Reactive density, current and rate in a three-well potential with two channels

Problem

I consider a particle in a plane with polar coordinates (r, θ), −π < θ ≤ π, and write s = ln(r/r₀). The model potential is

V = U(θ) + ½K(θ)s²,

with U = E₁ sin²2θ for θ ≥ 0 and U = E₂ sin²θ for θ < 0. It has three wells, at r = r₀ and θ = 0, π/2 and π, each with V = 0 at the bottom.

The reactant set A is the sector |θ| ≤ α, and the product set B is the sector |θ| ≥ π − α. The remaining region Ω falls into two channels. Channel 1 (θ > 0) has K = K₁ and crosses two saddles of height E₁, with the third well C between them. Channel 2 (θ < 0) has K = K₂ and crosses one saddle of height E₂. Across A and across B, ln K runs linearly in θ between the two values, so V is continuous.

The motion is overdamped,

dx = −βD∇V dt + √(2D) dW,

where x is the position, β = 1/(k_BT), W is a standard two-dimensional Wiener process, and the scalar D is independent of position and temperature.

All model parameters are assumed: E₁ = 0.25 eV, E₂ = 0.35 eV, K₁ = 200 eV, K₂ = 2 eV, r₀ = 1 nm, α = 0.2 rad and D = 1 nm²/ns. Channel 1 is thus low and narrow, channel 2 high and wide.

(a) Derive the reactive density, current, frequency and rate.
(b) Find the channel frequencies, the rate and the mean transition durations at 300 K and 700 K.
(c) Find the temperature at which the channels carry equal flux.
(d) Check the frequency with a trial function and with a network.

Solution

(a) General formulas

I follow one infinitely long equilibrium trajectory, with density ρ = e^(−βV)/Z and Z = ∫e^(−βV) d²x. A piece is reactive if it leaves A and reaches B without returning to A. The committor q(x), the probability of reaching B before A from x, is the bounded solution of the backward Kolmogorov equation

∇·(ρD∇q) = 0 in Ω, with q = 0 on A and q = 1 on B.  (1)

The dynamics is reversible, so the probability of having come last from A is 1 − q. By the Markov property, past and future are independent given x. The density of reactive pieces is therefore

ρ_R = ρq(1 − q).  (2)

By Doob's h-transform, conditioning on reaching B first adds 2D∇q/q to the drift. Using ∇ρ = −βρ∇V, I find the reactive current

J = (−βD∇V + 2D∇q/q)ρ_R − D∇ρ_R
= 2ρD(1 − q)∇q − ρD(1 − 2q)∇q
= ρD∇q.  (3)

By (1), J is divergence-free in Ω. The reaction frequency ν, the number of reactive pieces per unit time, is its flux into B. Since q is 1 on B and 0 on A, this equals the outward flux of qJ from Ω; the Gaussian decay of ρ in s removes boundary terms at the origin and at infinity. The divergence theorem gives

ν = ∫_Ω ρD|∇q|² d²x.  (4)

If I replace q by a trial function q + η, with η = 0 on A and B, the cross term 2∫J·∇η d²x vanishes on integration by parts. The integral becomes ν + ∫ρD|∇η|² d²x ≥ ν, so the committor minimises it.

I define the rate as the number of transitions per unit of time during which A was the last set visited:

k_AB = ν / ∫ρ(1 − q) d²x,  (5)

with the integral over the whole plane.

(b) The two channels

In the coordinates (s, θ) the area element is r₀²e^(2s) ds dθ, and (1) reads

∂/∂s(e^(−βV) ∂q/∂s) + ∂/∂θ(e^(−βV) ∂q/∂θ) = 0.

Within channel c = 1, 2 the stiffness is constant, so a function of φ = |θ| alone solves this if e^(−βU) dq/dφ is constant. Writing U_c(φ) for U in that channel, I get

dq/dφ = e^(βU_c)/I_c, with I_c = ∫ e^(βU_c) dφ.

Here and below, integrals over φ run from α to π − α. The current (3) follows circles about the origin from A to B, with magnitude

|J| = D exp(−βK_c s²/2)/(Z I_c r).

Integrating it along a ray, with dr/r = ds, gives

ν_c = D w_c/(Z I_c), with w_c = √(2π/(βK_c)),  (6)

and ν = ν₁ + ν₂. The Gaussian integral over s also reduces Z to

Z = r₀² ∫ e^(−βU) √(2π/(βK)) e^(2/(βK)) dθ,

taken over the full circle. The reflection θ → π − θ preserves V and exchanges A with B, turning q into 1 − q. The denominator of (5) is therefore ½, and k_AB = 2ν.

The integral of (2) over channel c is the fraction of time P_c spent on reactive pieces there. Their mean duration is

t_c = P_c/ν_c = (r₀²/D) e^(2/(βK_c)) I_c ∫ e^(−βU_c) q(1 − q) dφ.

I evaluate the angular integrals by quadrature. At 300 K, where k_BT = 0.0259 eV, equation (6) gives

ν₁ = (1 nm²/ns × 0.0285)/(0.125 nm² × 9300) = 2.45 × 10⁻⁵ ns⁻¹.

The full results follow; w_c and I_c are pure numbers.

Quantity | 300 K | 700 K
w₁ | 0.0285 | 0.0435
w₂ | 0.285 | 0.435
I₁ | 9300 | 59.3
I₂ | 3.73 × 10⁵ | 257
Z (nm²) | 0.125 | 0.340
ν₁ (s⁻¹) | 2.45 × 10⁴ | 2.16 × 10⁶
ν₂ (s⁻¹) | 6120 | 4.98 × 10⁶
ν₁/ν | 0.800 | 0.302
k_AB (s⁻¹) | 6.13 × 10⁴ | 1.43 × 10⁷
t₁ (ns) | 683 | 7.15
t₂ (ns) | 0.246 | 0.476

Channel 1 carries most transitions at 300 K, and channel 2 carries most at 700 K. At the higher temperature channel 1 nevertheless holds a fraction P₁/(P₁ + P₂) = 0.867 of the reactive density, because its transitions last longer. That density peaks at the bottom of C, where ρ is maximal and q = ½. To rank the channels by number of transitions I therefore use the current.

(c) Entropic switching

In the ratio of the channel frequencies, D and Z cancel:

ν₁/ν₂ = √(K₂/K₁) I₂/I₁ = e^(−ΔS/k_B) I₂/I₁.

Here ΔS = k_B ln(w₂/w₁) = 2.30 k_B is the entropy that channel 2 gains from its width. Solving ν₁ = ν₂ numerically between the two temperatures gives T* = 467 K.

For a closed form I apply Laplace's method, with βE_c ≫ 1. Each saddle of channel 1 contributes ½e^(βE₁)√(π/(βE₁)) to I₁, and the saddle of channel 2 gives I₂ ≈ e^(βE₂)√(π/(βE₂)). Hence

ν₁/ν₂ ≈ √(K₂E₁/(K₁E₂)) e^(β(E₂ − E₁)),

T* ≈ 2(E₂ − E₁)/[k_B ln(K₁E₂/(K₂E₁))] = 470 K.

The exponential favours the low channel and the prefactor favours the wide one. Heating shrinks the exponential until the prefactor decides.

The plot below shows the shares ν₁/ν and ν₂/ν from (6) against temperature, with all model parameters held fixed, together with the Laplace estimate of ν₁/ν, which follows the full result closely. The shares cross at T* = 467 K, but the switch is gradual: channel 1 carries a fraction 0.800 of the transitions at 300 K and still 0.302 at 700 K.

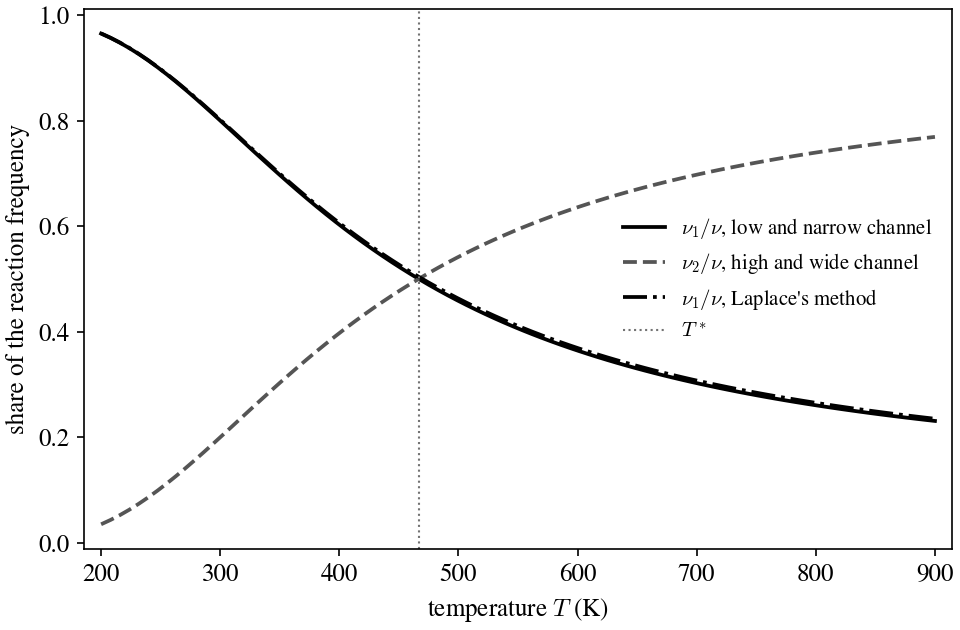

(d) Two checks at 300 K

The minimum principle holds in each channel separately. In channel 2 I try a function of φ that rises from 0 to 1 with slope proportional to g = exp[−βE₂(φ − π/2)²]. Inserted in (4) and divided by ν₂, it gives

I₂ ∫ e^(−βU₂) g² dφ / (∫ g dφ)² = 1.0035,

which exceeds 1, as the principle requires.

On a Markov network with stationary weights π_i, jumps from i to j ≠ i occur with frequency π_i k_ij. A jump is reactive if the past came from A, with probability q⁻_i, and the future reaches B first, with probability q⁺_j. The reactive flux is thus

f_ij = π_i q⁻_i k_ij q⁺_j.

Under detailed balance, G_ij = π_i k_ij is symmetric, q⁺ = q and q⁻ = 1 − q. The net flux is then

f_ij − f_ji = G_ij[(1 − q_i)q_j − (1 − q_j)q_i] = G_ij(q_j − q_i),

and it sums to zero over j at each node outside A and B.

I cut each channel into 20 links of equal angle Δφ. The continuum flux through a ray is (Dw_c/Z)e^(−βU_c) dq/dφ, so I assign each link G = Dw_c e^(−βU_c)/(ZΔφ), with U_c taken at its midpoint. Solving the linear equations for q_i and summing f_ij over the two links that leave A gives ν = 3.07 × 10⁴ s⁻¹. This differs from the continuum value ν₁ + ν₂ by a relative amount of 9.6 × 10⁻⁶.